\section{Anharmonic constants of a degenerate mode: limits and scaling}

\subsection{Model and dimensionless groups}

Let $q_a,q_b$ be the dimensionless normal coordinates of a doubly degenerate mode $t$ of a symmetric top, with $[q,p]=i$. Energies are expressed as wavenumbers and angular momenta in units of $\hbar$. Define $q_\pm=q_a\pm iq_b$, $r^2=q_+q_-$ and $l_t=q_ap_b-q_bp_a$. A threefold rotation multiplies $q_\pm$ by $e^{\pm2\pi i/3}$, and we choose $q_a$ even and $q_b$ odd under a vertical mirror plane. The trigonal combination $q_a^3-3q_aq_b^2=(q_+^3+q_-^3)/2$ is then invariant for an $E$ mode of $C_{3v}$ and an $E'$ mode of $D_{3h}$. For an $E''$ mode it changes sign under the horizontal reflection, so its coefficient vanishes.

Each degenerate mode has the Hamiltonian
\begin{equation}
H_t=\frac{\omega_t}{2}\left(p_a^2+p_b^2+r^2\right)+\frac{\phi_{ttt}}{6}\left(q_a^3-3q_aq_b^2\right)+\frac{\phi_{tttt}}{24}r^4 .
\label{eq:Ht}
\end{equation}
We add one totally symmetric mode $s$ and the rotation of the top:
\begin{equation}
\begin{split}
H={}&\sum_tH_t+\frac{\omega_s}{2}\left(p_s^2+q_s^2\right)+\frac{q_s}{2}\sum_t\phi_{stt}r_t^2\\
&+B\left[J(J+1)-K^2\right]+A\Big(K-\sum_t\zeta_tl_t\Big)^2 .
\end{split}
\label{eq:H}
\end{equation}
Here $A$ and $B$ are fixed rotational constants, $K$ is the axial component of the total angular momentum $J$, and $\zeta_t$ is the Coriolis constant between the two components of mode $t$. All other force constants and Coriolis constants are zero in this model. The anharmonic constants are defined by the term formula
\begin{equation}
G=\sum_t\left[\omega_t(v_t+1)+x_{tt}(v_t+1)^2\right]+\sum_{t\le t'}g_{tt'}l_tl_{t'}+\cdots ,
\label{eq:G}
\end{equation}
where the dots stand for a constant, terms containing $v_s+\tfrac12$, and products $(v_t+1)(v_{t'}+1)$ of different modes. Energies are understood as perturbation series about the harmonic levels, with $K$ of order unity.

For a single mode we drop the index on $\omega$, $v$, $l$ and $\zeta$ and write $N=v+1$. Division by $\omega$ leaves $\zeta$, $A/\omega$ and the groups
\begin{equation}
\epsilon=\frac{\phi_{ttt}}{\omega},\qquad \kappa=\frac{\phi_{tttt}}{\omega},\qquad \sigma=\frac{\phi_{stt}}{\omega},\qquad \rho=\frac{\omega_s}{\omega}.
\end{equation}
Reversing both $q_a$ and $q_b$ changes the sign of $\epsilon$ and nothing else, so the energies are even in $\epsilon$ and we take $\epsilon\ge0$.

To order the groups, multiply all nuclear masses by $\mu$ at a fixed potential surface. Frequencies scale as $\mu^{-1/2}$ and the displacement per unit $q$ as $\mu^{-1/4}$, so a force constant of order $n$ scales as $\mu^{-n/4}$. Further, $A\propto\mu^{-1}$, while $\zeta$ and $\rho$ are unchanged. Hence
\begin{equation}
\epsilon,\ \sigma\propto\mu^{-1/4},\qquad \kappa,\ A/\omega\propto\mu^{-1/2}.
\end{equation}
The cubic terms in second order therefore rank with the quartic and Coriolis terms in first order. All four contribute to $x_{tt}$ or $g_{tt}$ in proportion to $\mu^{-1}$.

\subsection{The four contributions}

Introduce circular quanta through $q_+=a_+^\dagger+a_-$ and $q_-=a_-^\dagger+a_+$. With occupations $n$ and $m$ of the $+$ and $-$ oscillators, $v=n+m$ and $l=n-m$. The trigonal term is $(\phi_{ttt}/12)(q_+^3+q_-^3)$, and
\begin{equation}
q_+^3=a_+^{\dagger3}+3a_+^{\dagger2}a_-+3a_+^\dagger a_-^2+a_-^3 .
\end{equation}
These four operators raise $l$ by 3 and change $v$ by $3,1,-1,-3$. Their squared matrix elements, divided by $-\Delta v$, add up to
\begin{equation}
\begin{split}
T(n,m)={}&-\tfrac13(n+1)(n+2)(n+3)-9(n+1)(n+2)m\\
&+9(n+1)m(m-1)+\tfrac13m(m-1)(m-2).
\end{split}
\end{equation}
The operator $q_-^3$ gives $T(m,n)$. The cubic powers cancel in the sum, leaving the second-order shift
\begin{equation}
E_{\rm trig}=\frac{\omega\epsilon^2}{144}\left[T(n,m)+T(m,n)\right]=\frac{\omega\epsilon^2}{144}\left(-15N^2+21l^2+11\right).
\label{eq:trig}
\end{equation}

The quartic term and the coupling to $q_s$ conserve $l$, as in a linear molecule. Both follow from $r^2=N+a_+^\dagger a_-^\dagger+a_+a_-$, whose three parts have the squared matrix elements $N^2$, $[(N+1)^2-l^2]/4$ and $[(N-1)^2-l^2]/4$. Their sum is $\langle r^4\rangle$, so
\begin{equation}
E_{\rm quart}=\frac{\omega\kappa}{48}\left(3N^2-l^2+1\right).
\end{equation}
For $v_s=0$ the coupling leads to $v_s=1$, with $\langle1|q_s|0\rangle=1/\sqrt2$, and gives
\begin{equation}
E_s=-\frac{\phi_{stt}^2}{8}\left[\frac{N^2}{\omega_s}+\frac{(N+1)^2-l^2}{4(\omega_s+2\omega)}+\frac{(N-1)^2-l^2}{4(\omega_s-2\omega)}\right].
\label{eq:Es}
\end{equation}
The part linear in $N$ belongs to the term in $(v_s+\tfrac12)N$ of Eq.~\eqref{eq:G}. With several degenerate modes, $\phi_{stt}^2N^2$ becomes $(\sum_t\phi_{stt}N_t)^2$, which contains no product $l_tl_{t'}$. No cross term $\epsilon\sigma$ arises, because the two cubic operators reach states of different $l$.

Finally, the last term of Eq.~\eqref{eq:H} has the diagonal value $AK^2-2AK\sum_t\zeta_tl_t+A(\sum_t\zeta_tl_t)^2$, whose third part is independent of rotation and belongs to $G$. Collecting coefficients gives
\begin{align}
x_{tt}&=-\frac{5\phi_{ttt}^2}{48\omega_t}+\frac{\phi_{tttt}}{16}-\frac{\phi_{stt}^2}{16}\,\frac{8\omega_t^2-3\omega_s^2}{\omega_s(4\omega_t^2-\omega_s^2)},\label{eq:x}\\
g_{tt}&=\frac{7\phi_{ttt}^2}{48\omega_t}-\frac{\phi_{tttt}}{48}-\frac{\phi_{stt}^2}{16}\,\frac{\omega_s}{4\omega_t^2-\omega_s^2}+A\zeta_t^2,\label{eq:g}\\
g_{tt'}&=2\zeta_t\zeta_{t'}A\qquad(t<t').\label{eq:gtt}
\end{align}
At $K=0$ the $|l|=2$ component of the first overtone lies $4g_{tt}$ above the $l=0$ component. In the combination level $v_t=v_{t'}=1$, the states with $l_t=l_{t'}$ lie $2g_{tt'}$ above those with $l_t=-l_{t'}$.

\subsection{Trigonal against quartic anharmonicity}

For $H_t$ alone the competition is governed by the $\mu$-independent ratio $\eta=\kappa/\epsilon^2$:
\begin{equation}
x_{tt}=\frac{\omega\epsilon^2}{48}(3\eta-5),\qquad g_{tt}=\frac{\omega\epsilon^2}{48}(7-\eta).
\end{equation}
The combination $x_{tt}+3g_{tt}=\omega\epsilon^2/3$ is free of the quartic constant. Expanding the quotient at both ends gives
\begin{equation}
\frac{g_{tt}}{x_{tt}}=
\begin{cases}
-\dfrac75\left(1+\dfrac{16}{35}\eta+\cdots\right), & |\eta|\ll1,\\[2ex]
-\dfrac13\left(1-\dfrac{16}{3\eta}+\cdots\right), & |\eta|\gg1.
\end{cases}
\end{equation}
The crossover has two stages: $x_{tt}$ changes sign at $\eta=5/3$ and $g_{tt}$ at $\eta=7$. Between these values both constants are positive, and outside they have opposite signs.

High excitation enhances both terms. By Eq.~\eqref{eq:trig},
\begin{equation}
\frac{E_{\rm trig}}{\omega N}=\frac{\epsilon^2N}{48}\left(\frac{7l^2}{N^2}-5\right)+\frac{11\epsilon^2}{144N}.
\end{equation}
At large $N$ the trigonal term lowers the states with $|l|/N<\sqrt{5/7}$ and raises those above this ratio. The relative quartic shift is of order $\kappa N$. The premise of small shifts thus reads $\epsilon^2N\ll1$ and $|\kappa|N\ll1$.

The scale $N\sim\epsilon^{-2}$ also appears in the potential. Along a direction in which the trigonal term is most negative, put $r=y/\epsilon$:
\begin{equation}
V=\frac{\omega}{\epsilon^2}\left(\frac{y^2}{2}-\frac{y^3}{6}+\frac{\eta y^4}{24}\right).
\end{equation}
Stationary points away from the origin obey $1-y/2+\eta y^2/6=0$, so a saddle exists for $\eta<3/8$. At $\eta=0$ it lies at $y=2$, and evaluating the quartic term there gives its height as $(2\omega/3\epsilon^2)(1+\eta+\cdots)$. To leading order in $\eta$ the harmonic energy reaches the saddle at $\epsilon^2N=\tfrac23$. For $\eta=0$ and $\epsilon^2>2/3$ even the harmonic zero-point level lies above it.

For large positive $\kappa$ at fixed $\epsilon$, rescale $q\to\kappa^{-1/6}q$ and $p\to\kappa^{1/6}p$:
\begin{equation}
\frac{H_t}{\omega\kappa^{1/3}}=\frac{p_a^2+p_b^2}{2}+\frac{r^4}{24}+\kappa^{-2/3}\frac{r^2}{2}+\epsilon\kappa^{-5/6}\,\frac{q_+^3+q_-^3}{12}.
\end{equation}
The levels now grow as $\omega\kappa^{1/3}$. Their leading relative correction, of order $\kappa^{-2/3}$, comes from the harmonic potential.

\subsection{The frequency ratio}

The parts of Eqs.~\eqref{eq:x} and \eqref{eq:g} due to mode $s$ can be written
\begin{equation}
g^{(s)}=-\frac{\omega\sigma^2}{16}\,\frac{\rho}{4-\rho^2},\qquad x^{(s)}=-\frac{\omega\sigma^2}{8\rho}-g^{(s)} .
\end{equation}
For a slow symmetric mode, $\rho\ll1$,
\begin{equation}
x^{(s)}=-\frac{\phi_{stt}^2}{8\omega_s}\left(1-\frac{\rho^2}{8}+\cdots\right),\qquad
g^{(s)}=-\frac{\phi_{stt}^2\,\rho}{64\omega}\left(1+\frac{\rho^2}{4}+\cdots\right).
\end{equation}
The leading term of $x^{(s)}N^2$ is the minimum over $q_s$ of $\omega_sq_s^2/2+\phi_{stt}q_s\langle r^2\rangle/2$. Since $\langle r^2\rangle=N$ is independent of $l$, the ratio $g^{(s)}/x^{(s)}$ vanishes in this limit, as $\rho^2/8$.

For a fast symmetric mode, $\rho\gg1$,
\begin{equation}
x^{(s)}=-\frac{3\phi_{stt}^2}{16\omega_s}\left(1+\frac{4}{3\rho^2}+\cdots\right),\qquad
g^{(s)}=\frac{\phi_{stt}^2}{16\omega_s}\left(1+\frac{4}{\rho^2}+\cdots\right).
\end{equation}
Minimising over $q_s$ at fixed $r$ now reproduces the leading terms: it adds $-\phi_{stt}^2r^4/(8\omega_s)$ to the potential, which replaces $\phi_{tttt}$ by $\phi_{tttt}-3\phi_{stt}^2/\omega_s$.

Between the limits, $x^{(s)}$ passes through zero at $\rho=\sqrt{8/3}$, and both constants have a pole at the Fermi resonance $\rho=2$. There the overtone state $v=2$, $l=0$ meets the fundamental $v_s=1$. Their harmonic separation is $\Delta=2\omega-\omega_s$ and their coupling has magnitude $W=|\phi_{stt}|/(2\sqrt2)$. Diagonalising this two-state block shifts the overtone by
\begin{equation}
d=\operatorname{sgn}\Delta\left(\sqrt{\frac{\Delta^2}{4}+W^2}-\frac{|\Delta|}{2}\right),
\label{eq:fermi}
\end{equation}
with the limits
\begin{equation}
d=\begin{cases}
\dfrac{W^2}{\Delta}\left(1-\dfrac{W^2}{\Delta^2}+\cdots\right), & \tfrac12|\Delta|\gg W,\\[2ex]
\operatorname{sgn}\Delta\left(W-\dfrac{|\Delta|}{2}+\dfrac{\Delta^2}{8W}+\cdots\right), & \tfrac12|\Delta|\ll W.
\end{cases}
\end{equation}
The term $W^2/\Delta$ is the last term of Eq.~\eqref{eq:Es} at $N=3$, $l=0$. The branch points of the square root set the crossover at $\tfrac12|\Delta|=W$, that is, $|\rho-2|=|\sigma|/\sqrt2$. Inside this window the series in $W$ diverges. The width of the window in $\rho$ shrinks as $\mu^{-1/4}$.

\subsection{Trigonal against Coriolis coupling}

The trigonal and Coriolis parts of $g_{tt}$ are both non-negative. For $\zeta\ne0$ their sum is
\begin{equation}
A\zeta^2\left(1+\frac{\phi_{ttt}^2}{\phi_*^2}\right),\qquad \phi_*=|\zeta|\sqrt{\frac{48A\omega}{7}} .
\end{equation}
Below the crossover $\phi_{ttt}=\phi_*$ the Coriolis part leads, with relative correction $(\phi_{ttt}/\phi_*)^2$. Above it the trigonal part leads, with relative correction $(\phi_*/\phi_{ttt})^2$. Both $\phi_*$ and $\phi_{ttt}$ scale as $\mu^{-3/4}$, so a uniform change of mass does not carry a mode across this boundary.

\subsection{The splitting of $l=\pm3$}

Two trigonal steps can connect $l=-3$ with $l=+3$. For $v=3$ they pass through the $l=0$ states with $v=0,2,4,6$. The products of matrix elements of $q_+^3$ are $6,54,54,6$, and the second-order coupling vanishes:
\begin{equation}
\frac{\omega\epsilon^2}{144}\left(\frac63+\frac{54}{1}-\frac{54}{1}-\frac63\right)=0 .
\end{equation}

To find the leading splitting produced by $H_t$ alone, write $u=a_+^\dagger$ and $w=a_-$. These operators commute, each raises $l$ by one, and $q_+=u+w$. The harmonic part $H_0$ obeys $[H_0,u^jw^k]=\omega(j-k)u^jw^k$. Hence
\begin{equation}
S=\frac{\epsilon}{12}\left(\frac{u^3}{3}+3u^2w-3uw^2-\frac{w^3}{3}\right)
\end{equation}
satisfies $[H_0,S]=\omega\epsilon q_+^3/12$ and commutes with $q_+$. It also gives
\begin{equation}
D=[S,q_-]=\frac{\partial S}{\partial w}-\frac{\partial S}{\partial u}=\frac{\epsilon}{6}\left(u^2-6uw+w^2\right),
\end{equation}
which commutes with $S$. The commutator series therefore terminate, and
\begin{equation}
e^SH_te^{-S}=H_0+\frac{\omega\epsilon}{12}(q_-+D)^3+\frac{\omega\kappa}{24}\,q_+^2(q_-+D)^2 .
\end{equation}
With $\kappa$ counted as $\epsilon^2$, the terms that raise $l$ by 3 are of order $\epsilon^3$ and those that raise it by 6 are of order $\epsilon^4$. The leading amplitude from $l=-3$ to $l=+3$ is thus the first-order matrix element of the terms in $D^3$ and $q_+^2D^2$.

Take $v=3$, 5 or 7, for which the level contains no other $l$ divisible by 3. Conservation of $v$ selects the monomial $u^3w^3$, whose matrix element between the two states is $N(N^2-4)/8$. Its coefficient is $-252$ in $(u^2-6uw+w^2)^3$ and $52$ in $(u+w)^2(u^2-6uw+w^2)^2$.

The mirror plane exchanges $l=\pm3$, so the effective Hamiltonian of the pair has equal diagonal elements and equal off-diagonal elements. A similarity transformation that tends to the identity leaves the latter unchanged in leading order. The sum and difference of the two states have species $A_1$ and $A_2$ (primed in $D_{3h}$) and are separated by twice the off-diagonal element:
\begin{equation}
\delta_v=E(A_1)-E(A_2)=\frac{\omega\epsilon^4}{864}\,(13\eta-21)\,N(N^2-4).
\label{eq:delta}
\end{equation}
For $v=3$ this is $-\tfrac76\omega\epsilon^4(1-13\eta/21)$, which displays the trigonal limit and its correction. Equivalently it is $\tfrac{13}{18}\omega\kappa\epsilon^2[1-21/(13\eta)]$, which displays the quartic limit. The order of the two levels reverses at $\eta=21/13$. The splitting scales as $\mu^{-3/2}$, one factor $\epsilon^2$ beyond $x_{tt}$ and $g_{tt}$.

\subsection{Numbers for a model methyl halide}

Consider a model $C_{3v}$ process gas of the CH$_3$F or CH$_3$Cl type, with two $E$ modes labelled $\nu_5$ and $\nu_6$. All its parameters are assumed, and the results belong to the model. We assume $A=5$ cm$^{-1}$, $\omega_s=2900$ cm$^{-1}$ and the first five rows of the table. Dimensional entries are in cm$^{-1}$.

\begin{center}
\begin{tabular}{lrr}
\hline
 & $\nu_5$ & $\nu_6$\\
\hline
$\omega_t$ & $1500$ & $1100$\\
$\phi_{ttt}$ & $50$ & $80$\\
$\phi_{tttt}$ & $20$ & $5$\\
$\phi_{stt}$ & $60$ & $100$\\
$\zeta_t$ & $-0.3$ & $0.2$\\
\hline
$\epsilon$ & $0.0333$ & $0.0727$\\
$\eta$ & $12$ & $0.859$\\
$\rho$ & $1.93$ & $2.64$\\
$\tfrac12|\Delta|/W$ & $2.36$ & $9.90$\\
$\phi_*$ & $68.0$ & $38.8$\\
\hline
$x_{tt}$, trigonal & $-0.174$ & $-0.606$\\
$x_{tt}$, quartic & $1.250$ & $0.312$\\
$x_{tt}$, mode $s$ & $0.951$ & $-0.939$\\
$x_{tt}$, total & $2.027$ & $-1.232$\\
\hline
$g_{tt}$, trigonal & $0.243$ & $0.848$\\
$g_{tt}$, quartic & $-0.417$ & $-0.104$\\
$g_{tt}$, mode $s$ & $-1.106$ & $0.508$\\
$g_{tt}$, Coriolis & $0.450$ & $0.200$\\
$g_{tt}$, total & $-0.830$ & $1.452$\\
\hline
$\delta_3$ of $H_t$ alone & $0.0139$ & $-0.0168$\\
\hline
\end{tabular}
\end{center}

Up to $v=3$, the largest value of $\epsilon^2N$ or $\kappa N$ for either mode is $0.053$. Both modes have $\eta>3/8$, so neither potential in Eq.~\eqref{eq:Ht} has a saddle, and both lie outside the resonance window.

Mode $\nu_5$ has $\eta>7$ and $\phi_{555}<\phi_*$, so its trigonal part is smaller in magnitude than both the quartic and the Coriolis part of $g_{55}$. Its frequency ratio obeys $\sqrt{8/3}<\rho<2$, which makes $x^{(s)}$ positive and $g^{(s)}$ negative. The latter is the largest contribution to $g_{55}$ in magnitude. The resonant shift of the overtone is $W^2/\Delta=4.50$ cm$^{-1}$ in second order and $4.31$ cm$^{-1}$ from Eq.~\eqref{eq:fermi}.

The two-state shift levels off at $|d|=W$ inside the resonance window $\tfrac12|\Delta|<W$, whereas the second-order shift grows without bound as $\Delta\to0$. The figure shows both in units of $W$ against $|\Delta|/(2W)$, a form in which they contain no other parameter. The curves merge outside the window, where second order overestimates the magnitude of the shift by 4.3\% for $\nu_5$ and by only 0.25\% for $\nu_6$.

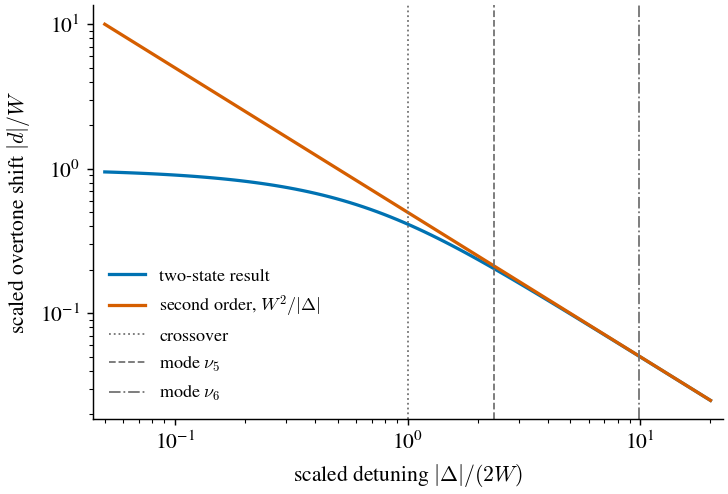

Mode $\nu_6$ has $\eta<21/13$ and $\phi_{666}>\phi_*$, and the trigonal part is the largest contribution to $g_{66}$. The overtone intervals are $4g_{55}=-3.32$ cm$^{-1}$ and $4g_{66}=5.81$ cm$^{-1}$, so the $l$ components of the two overtones lie in opposite order. By Eq.~\eqref{eq:delta}, $H_t$ alone places $A_1$ above $A_2$ in $3\nu_5$ and below it in $3\nu_6$.

The two Coriolis constants have opposite signs, and Eq.~\eqref{eq:gtt} gives $g_{56}=-0.60$ cm$^{-1}$. In $\nu_5+\nu_6$ at $K=0$, the states with $l_5=l_6$ therefore lie $1.20$ cm$^{-1}$ below those with $l_5=-l_6$.